\section*{Question}

An electron of energy $E=\gamma m$ crosses an isotropic, unpolarised photon gas of number density $n$, in which every photon has energy $\omega$. Let $N$ count the photons scattered by this electron, let $t$ be laboratory time, and let $\omega_1$ be the laboratory energy of a scattered photon. With
\begin{equation}
G=\frac{4\gamma\omega}{m},\qquad y=\frac{\omega_1}{\gamma m},\qquad q=\frac{y}{G(1-y)},
\label{defs}
\end{equation}
show in two independent ways that, for large $\gamma$,
\begin{equation}
\frac{dN}{dt\,d\omega_1}=\frac{2\pi r_e^2cn}{\gamma^2\omega}\,B(q),\qquad
B(q)=2q\ln q+(1+2q)(1-q)+\frac{(Gq)^2(1-q)}{2(1+Gq)} .
\label{jones}
\end{equation}
State what each derivation assumes. Evaluate the spectrum for 100 GeV electrons on 2 eV starlight.

\section*{Conventions}

The working uses $\hbar=c=1$ and Gaussian charges, so $e^2=\alpha$. The symbol $m$ is the electron rest energy, and $r_e=\alpha/m$. One factor $c$ is restored in the final rate. ``Large $\gamma$'' means $\gamma\to\infty$ at fixed $G$ and fixed $q$ with $0<q<1$. In this limit $\omega/E=G/(4\gamma^2)\to0$.

Let $\theta_0$ be the angle between the electron velocity and the momentum of an incoming photon, and set
\begin{equation}
z=\frac{1-\cos\theta_0}{2},\qquad 0\le z\le1 .
\label{zdef}
\end{equation}
Isotropy makes $\cos\theta_0$ uniformly distributed, so the density of photons in $dz$ is $n\,dz$. Two further abbreviations are
\begin{equation}
H(y)=\frac{1}{1-y}+1-y=2+\frac{y^2}{1-y},\qquad \xi=\frac{q}{z} .
\label{Hdef}
\end{equation}
Solving (\ref{defs}) for $y$ gives
\begin{equation}
y=\frac{Gq}{1+Gq},\qquad 1-y=\frac{1}{1+Gq},\qquad \frac{y^2}{1-y}=\frac{(Gq)^2}{1+Gq}.
\label{yofq}
\end{equation}

\section*{(a) First derivation: Klein--Nishina scattering in the electron rest frame}

\subsection*{Step 1: the photon gas in the rest frame}

Primes denote the initial rest frame of the electron. The Doppler formula gives
\begin{equation}
\omega'=\gamma\omega(1-\beta\cos\theta_0)\to2\gamma\omega z .
\label{doppler}
\end{equation}
The momentum transverse to the boost is unchanged and equals $2\omega\sqrt{z(1-z)}$. Its ratio to $\omega'$ is $\sqrt{(1-z)/z}/\gamma$, which vanishes at fixed $z>0$. The incoming photons therefore form a beam directed against the electron's laboratory velocity.

For photons of one direction, density and flux form a four-vector parallel to the photon momentum. Density thus transforms in proportion to photon energy, and
\begin{equation}
dn'=n\,\frac{\omega'}{\omega}\,dz=\frac{n\,\omega'\,d\omega'}{2\gamma\omega^2},\qquad 0<\omega'<2\gamma\omega .
\label{beam}
\end{equation}

\subsection*{Step 2: the cross section as a function of laboratory energy}

Let $\chi$ be the scattering angle in the rest frame. For an unpolarised photon on a free electron at rest, the Klein--Nishina law and the Compton relation read
\begin{equation}
d\sigma=\pi r_e^2\left(\frac{\omega_1'}{\omega'}\right)^2\left[\frac{\omega_1'}{\omega'}+\frac{\omega'}{\omega_1'}-\sin^2\chi\right]d(\cos\chi),
\label{kn}
\end{equation}
\begin{equation}
\frac{1}{\omega_1'}-\frac1{\omega'}=\frac{1-\cos\chi}{m} ,
\label{compton}
\end{equation}
after integration over azimuth. The scattered photon makes the angle $\pi-\chi$ with the electron's laboratory velocity. Transforming back at fixed $\chi>0$ gives
\begin{equation}
\omega_1=\gamma\omega_1'(1-\beta\cos\chi)\to\gamma\omega_1'(1-\cos\chi).
\label{back}
\end{equation}
Multiplying (\ref{compton}) by $\omega_1'$ and using (\ref{back}) yields
\begin{equation}
y=\frac{\omega_1'(1-\cos\chi)}{m}=1-\frac{\omega_1'}{\omega'},\qquad \frac{\omega_1'}{\omega'}=1-y .
\label{yrest}
\end{equation}
Equation (\ref{compton}) then becomes
\begin{equation}
\frac{1-\cos\chi}{2}=\frac{m\,y}{2\omega'(1-y)}=\frac{2\gamma\omega q}{\omega'}=\frac qz=\xi ,
\label{xirest}
\end{equation}
so $\sin^2\chi=4\xi(1-\xi)$. At fixed $\omega'$,
\begin{equation}
\left|\frac{d\cos\chi}{dy}\right|=\frac{m}{\omega'(1-y)^2} .
\label{jac}
\end{equation}
The factors $(1-y)^2$ cancel in (\ref{kn}), leaving
\begin{equation}
\frac{d\sigma}{dy}=\frac{\pi r_e^2m}{\omega'}\left[H(y)-4\xi(1-\xi)\right].
\label{dsdy}
\end{equation}

\subsection*{Step 3: the sum over the beam}

The number of events is the same in both frames, and $dt=\gamma\,dt'$ for the electron. Hence
\begin{equation}
\frac{dN}{dt\,dy}=\frac1\gamma\int dn'\,\frac{d\sigma}{dy}
=\frac{\pi r_e^2nm}{2\gamma^2\omega^2}\int d\omega'\left[H(y)-4\xi(1-\xi)\right].
\label{sumbeam}
\end{equation}
At fixed $y$, take the scattering-angle variable $\xi$ in place of $\omega'$. From (\ref{xirest}), $\omega'=2\gamma\omega q/\xi$ and $|d\omega'|=2\gamma\omega q\,d\xi/\xi^2$. The largest beam energy gives $\xi=q$, and backscattering gives $\xi=1$. On this interval $\xi\ge q$ and $z=q/\xi\ge q$, so the limits taken in Steps 1 and 2 hold throughout it. The integral is
\begin{equation}
\int_q^1\frac{q\,d\xi}{\xi^2}\left[H-4\xi+4\xi^2\right]
=(1-q)H+4q\ln q+4q(1-q).
\label{xiint}
\end{equation}
Inserting $H=2+y^2/(1-y)$ and (\ref{yofq}) turns the right-hand side into $2B(q)$. Therefore
\begin{equation}
\frac{dN}{dt\,dy}=\frac{2\pi r_e^2nm}{\gamma\omega}B(q).
\label{ratey}
\end{equation}
Division by $d\omega_1/dy=\gamma m$ and restoration of $c$ give (\ref{jones}).

\section*{(b) Second derivation: radiation from a classical path with quantum recoil}

This derivation stays in the laboratory and uses no scattering cross section. Each incoming direction is represented by a weak classical plane wave. The wave shakes the electron, and the electron emits one photon.

\subsection*{Step 1: the path}

Consider a linearly polarised wave with electric amplitude $\mathcal E_0$, unit propagation vector $\hat k$ and photon density $n$. With $v\to1$, the transverse part of the Lorentz force is that of
\begin{equation}
e\left[\vec{\mathcal E}(1-\hat v\cdot\hat k)+\hat k(\hat v\cdot\vec{\mathcal E})\right].
\label{force}
\end{equation}
If $\vec{\mathcal E}$ is normal to the plane of $\hat v$ and $\hat k$, the amplitude is $e\mathcal E_0(1-\cos\theta_0)$. If it lies in that plane, the transverse component is
\begin{equation}
e\mathcal E_0\left[\cos\theta_0(1-\cos\theta_0)-\sin^2\theta_0\right]=-e\mathcal E_0(1-\cos\theta_0).
\label{inplane}
\end{equation}
Both polarisations thus give the magnitude $2ze\mathcal E_0$. The electron meets the wave at the frequency $\Omega=\omega(1-\cos\theta_0)=2z\omega$. Its transverse velocity is $\vec v_\perp=\vec v_0\cos\Omega t$, with
\begin{equation}
v_0=\frac{2ze\mathcal E_0}{\gamma m\Omega}=\frac{e\mathcal E_0}{\gamma m\omega}.
\label{v0}
\end{equation}
The mean energy density is $\mathcal E_0^2/(8\pi)=n\omega$, so
\begin{equation}
v_0^2=\frac{8\pi\alpha n}{\gamma^2m^2\omega}.
\label{v0n}
\end{equation}

\subsection*{Step 2: the emission formula}

Let $\vec\theta$ be the small angle of the emitted photon from the mean velocity. The Baier--Katkov formula holds for an electron that is ultrarelativistic before and after the emission, in a classical field whose quanta have energy much smaller than $E$. Summed over final polarisations and averaged over the initial spin, it gives the emission probability
\begin{equation}
dW=\frac{\alpha}{4\pi^2}\,\omega_1d\omega_1d^2\theta\;\frac12\left\{\left[1+\frac1{(1-y)^2}\right]|\vec J|^2+\frac{y^2}{(1-y)^2\gamma^2}|I|^2\right\},
\label{bk}
\end{equation}
\begin{equation}
\vec J=\int(\vec v_\perp-\vec\theta)e^{i\Phi}dt,\quad I=\int e^{i\Phi}dt,\quad
\frac{d\Phi}{dt}=\frac{\omega_1}{2(1-y)}\left[\frac1{\gamma^2}+|\vec\theta-\vec v_\perp|^2\right].
\label{bkint}
\end{equation}
The longitudinal force changes the velocity by an amount of order $v_0/\gamma^2$. The retained term $\vec\theta\cdot\vec v_\perp$ is of order $v_0/\gamma$ for $\theta\sim1/\gamma$, so the longitudinal change drops out as $\gamma\to\infty$.

\subsection*{Step 3: first order in the wave}

Let $\gamma v_0\ll1$ and define
\begin{equation}
D=\frac{\omega_1}{2(1-y)}\left(\frac1{\gamma^2}+\theta^2\right).
\label{D}
\end{equation}
To first order in $v_0$,
\begin{equation}
e^{i\Phi}=e^{iDt}\left[1-\frac{i\omega_1}{1-y}\,\frac{\vec\theta\cdot\vec v_0}{\Omega}\sin\Omega t\right].
\label{expand}
\end{equation}
The term of order zero requires $D=0$, which is impossible because $D>0$. The part proportional to $e^{-i\Omega t}$ gives $I=2\pi\delta(D-\Omega)\,i_1$ and $\vec J=2\pi\delta(D-\Omega)\,\vec j_1$. The resonance condition $D=\Omega$ eliminates $\omega_1/\Omega$, with the result
\begin{equation}
i_1=\frac{\gamma^2\,\vec\theta\cdot\vec v_0}{1+\gamma^2\theta^2},\qquad \vec j_1=\frac{\vec v_0}{2}-\vec\theta\,i_1 .
\label{amps}
\end{equation}
The same condition fixes the angle:
\begin{equation}
\frac1{1+\gamma^2\theta^2}=\frac{\omega_1}{2\gamma^2\Omega(1-y)}=\frac{y}{Gz(1-y)}=\frac qz=\xi .
\label{xilab}
\end{equation}
A real angle exists if $\xi\le1$, that is, $z\ge q$. Averages over the azimuth of $\vec\theta$ follow from $\gamma^2\theta^2=(1-\xi)/\xi$:
\begin{equation}
\langle|\vec j_1|^2\rangle=\frac{v_0^2}4\left[1-2\xi(1-\xi)\right],\qquad
\frac{\langle|i_1|^2\rangle}{\gamma^2}=\frac{v_0^2}{4}\,2\xi(1-\xi).
\label{averages}
\end{equation}

\subsection*{Step 4: the rate for one direction}

Over a long time $T$, $[2\pi\delta(D-\Omega)]^2=2\pi T\delta(D-\Omega)$. The angular integral of the delta function is
\begin{equation}
\int d^2\theta\,\delta(D-\Omega)=\frac{\pi}{dD/d\theta^2}=\frac{2\pi(1-y)}{\omega_1}.
\label{delta}
\end{equation}
Dividing (\ref{bk}) by $T$ and using (\ref{averages}) gives
\begin{equation}
\frac{dN}{dt\,d\omega_1}\bigg|_z=\frac{\alpha v_0^2}{8}(1-y)\left\{\left[1+\frac{1}{(1-y)^2}\right][1-2\xi(1-\xi)]+\frac{2y^2\xi(1-\xi)}{(1-y)^2}\right\}.
\label{onedir}
\end{equation}
Because $(1-y)[1+(1-y)^{-2}]=H$ and $y^2/(1-y)=H-2$, the terms in $H\xi(1-\xi)$ cancel. With (\ref{v0n}),
\begin{equation}
\frac{dN}{dt\,d\omega_1}\bigg|_z=\frac{\pi r_e^2n}{\gamma^2\omega}\left[H(y)-4\xi(1-\xi)\right],\qquad z\ge q .
\label{kernel}
\end{equation}

\subsection*{Step 5: the average over directions}

Waves with independent random phases add in rate. The average over the uniform variable $z$ is
\begin{equation}
\int_q^1dz\left[H-\frac{4q}{z}+\frac{4q^2}{z^2}\right]=(1-q)H+4q\ln q+4q(1-q)=2B(q).
\label{zint}
\end{equation}
Multiplication by $\pi r_e^2n/(\gamma^2\omega)$ and restoration of $c$ again give (\ref{jones}).

\section*{(c) What each derivation assumes}

Both derivations assume a free electron, an isotropic gas of photons with a single energy, independent scattering events, and $\gamma\to\infty$ at fixed $G$ and $q$.

\begin{itemize}
\item The first assumes the tree-level Klein--Nishina law for an unpolarised photon, together with Lorentz transformation of densities, times and energies. It treats the incoming light as particles and makes no reference to a classical path.
\item The second assumes the Baier--Katkov formula, classical incoming waves with random phases, and $\gamma v_0\ll1$, which keeps the rate linear in $n$. Recoil enters through the factors of $1-y$ in (\ref{bk}) and (\ref{bkint}), so $G$ need not be small.
\end{itemize}

\section*{(d) Range, total rate and evaluation}

At $\omega_1=\omega$, definition (\ref{defs}) gives $q\to1/(4\gamma^2)$. Photons that gain energy therefore occupy
\begin{equation}
\frac{1}{4\gamma^2}<q<1,\qquad \omega_1<\gamma m\,\frac{G}{1+G}.
\label{range}
\end{equation}
From (\ref{yofq}), $d\omega_1=\gamma mG\,dq/(1+Gq)^2$. Since $B$ is bounded, the lower limit may be replaced by zero as $\gamma\to\infty$. With $\sigma_T=8\pi r_e^2/3$, the total rate is
\begin{equation}
\frac{dN}{dt}=\sigma_Tcn\,S(G),\qquad S(G)=3\int_0^1\frac{B(q)\,dq}{(1+Gq)^2}.
\label{total}
\end{equation}
For $G\to0$ the last term of $B$ vanishes, and
\begin{equation}
S(0)=3\int_0^1\left[2q\ln q+1+q-2q^2\right]dq=3\left(-\frac12+1+\frac12-\frac23\right)=1 .
\label{thomson}
\end{equation}
The total rate is then $\sigma_Tcn$.

For $E=$ 100 GeV and $\omega=$ 2 eV, the parameters are $\gamma=$ 195695 and $G=$ 3.06. The upper edge of the spectrum lies at 75.4 GeV.

At $\omega_1=$ 50 GeV, $y=$ 0.500, $q=$ 0.326 and $B=$ 0.551. The spectrum divided by $cn$ is 0.359 fm$^2$/GeV.

Evaluating (\ref{jones}) across the whole range of $\omega_1$, with $E=$ 100 GeV and $\omega=$ 2 eV held fixed, gives the spectrum plotted here, together with the curve obtained by omitting the last term of $B$. The full spectrum is nearly level around 50 GeV and then drops to zero at the upper edge. Without the last term the level stretch is absent and the spectrum falls steadily.

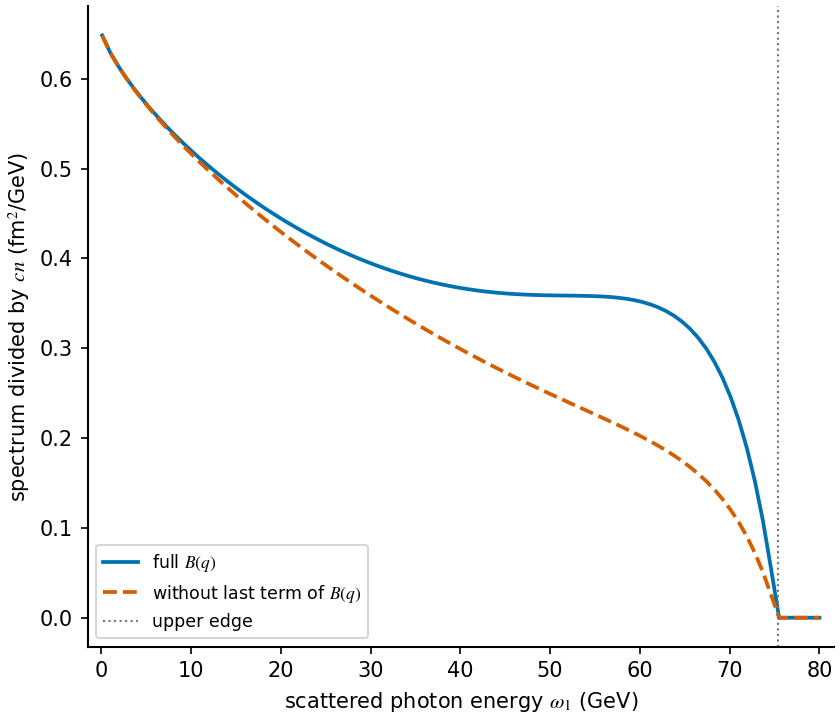

Integration of (\ref{total}) gives $S=$ 0.446. The mean energy of a scattered photon is
\begin{equation}
\langle\omega_1\rangle=\frac{3\gamma m}{S}\int_0^1\frac{Gq\,B(q)\,dq}{(1+Gq)^3},
\label{mean}
\end{equation}
which equals 32.3 GeV.

A check of the total uses the Klein--Nishina cross section $\sigma(\omega')$ integrated over all scattering angles. The relative-flux factor is $1-\cos\theta_0=2z$, so
\begin{equation}
S=\int_0^12z\,\frac{\sigma(2\gamma\omega z)}{\sigma_T}\,dz .
\label{check}
\end{equation}
This integral gives 0.446, in agreement with (\ref{total}).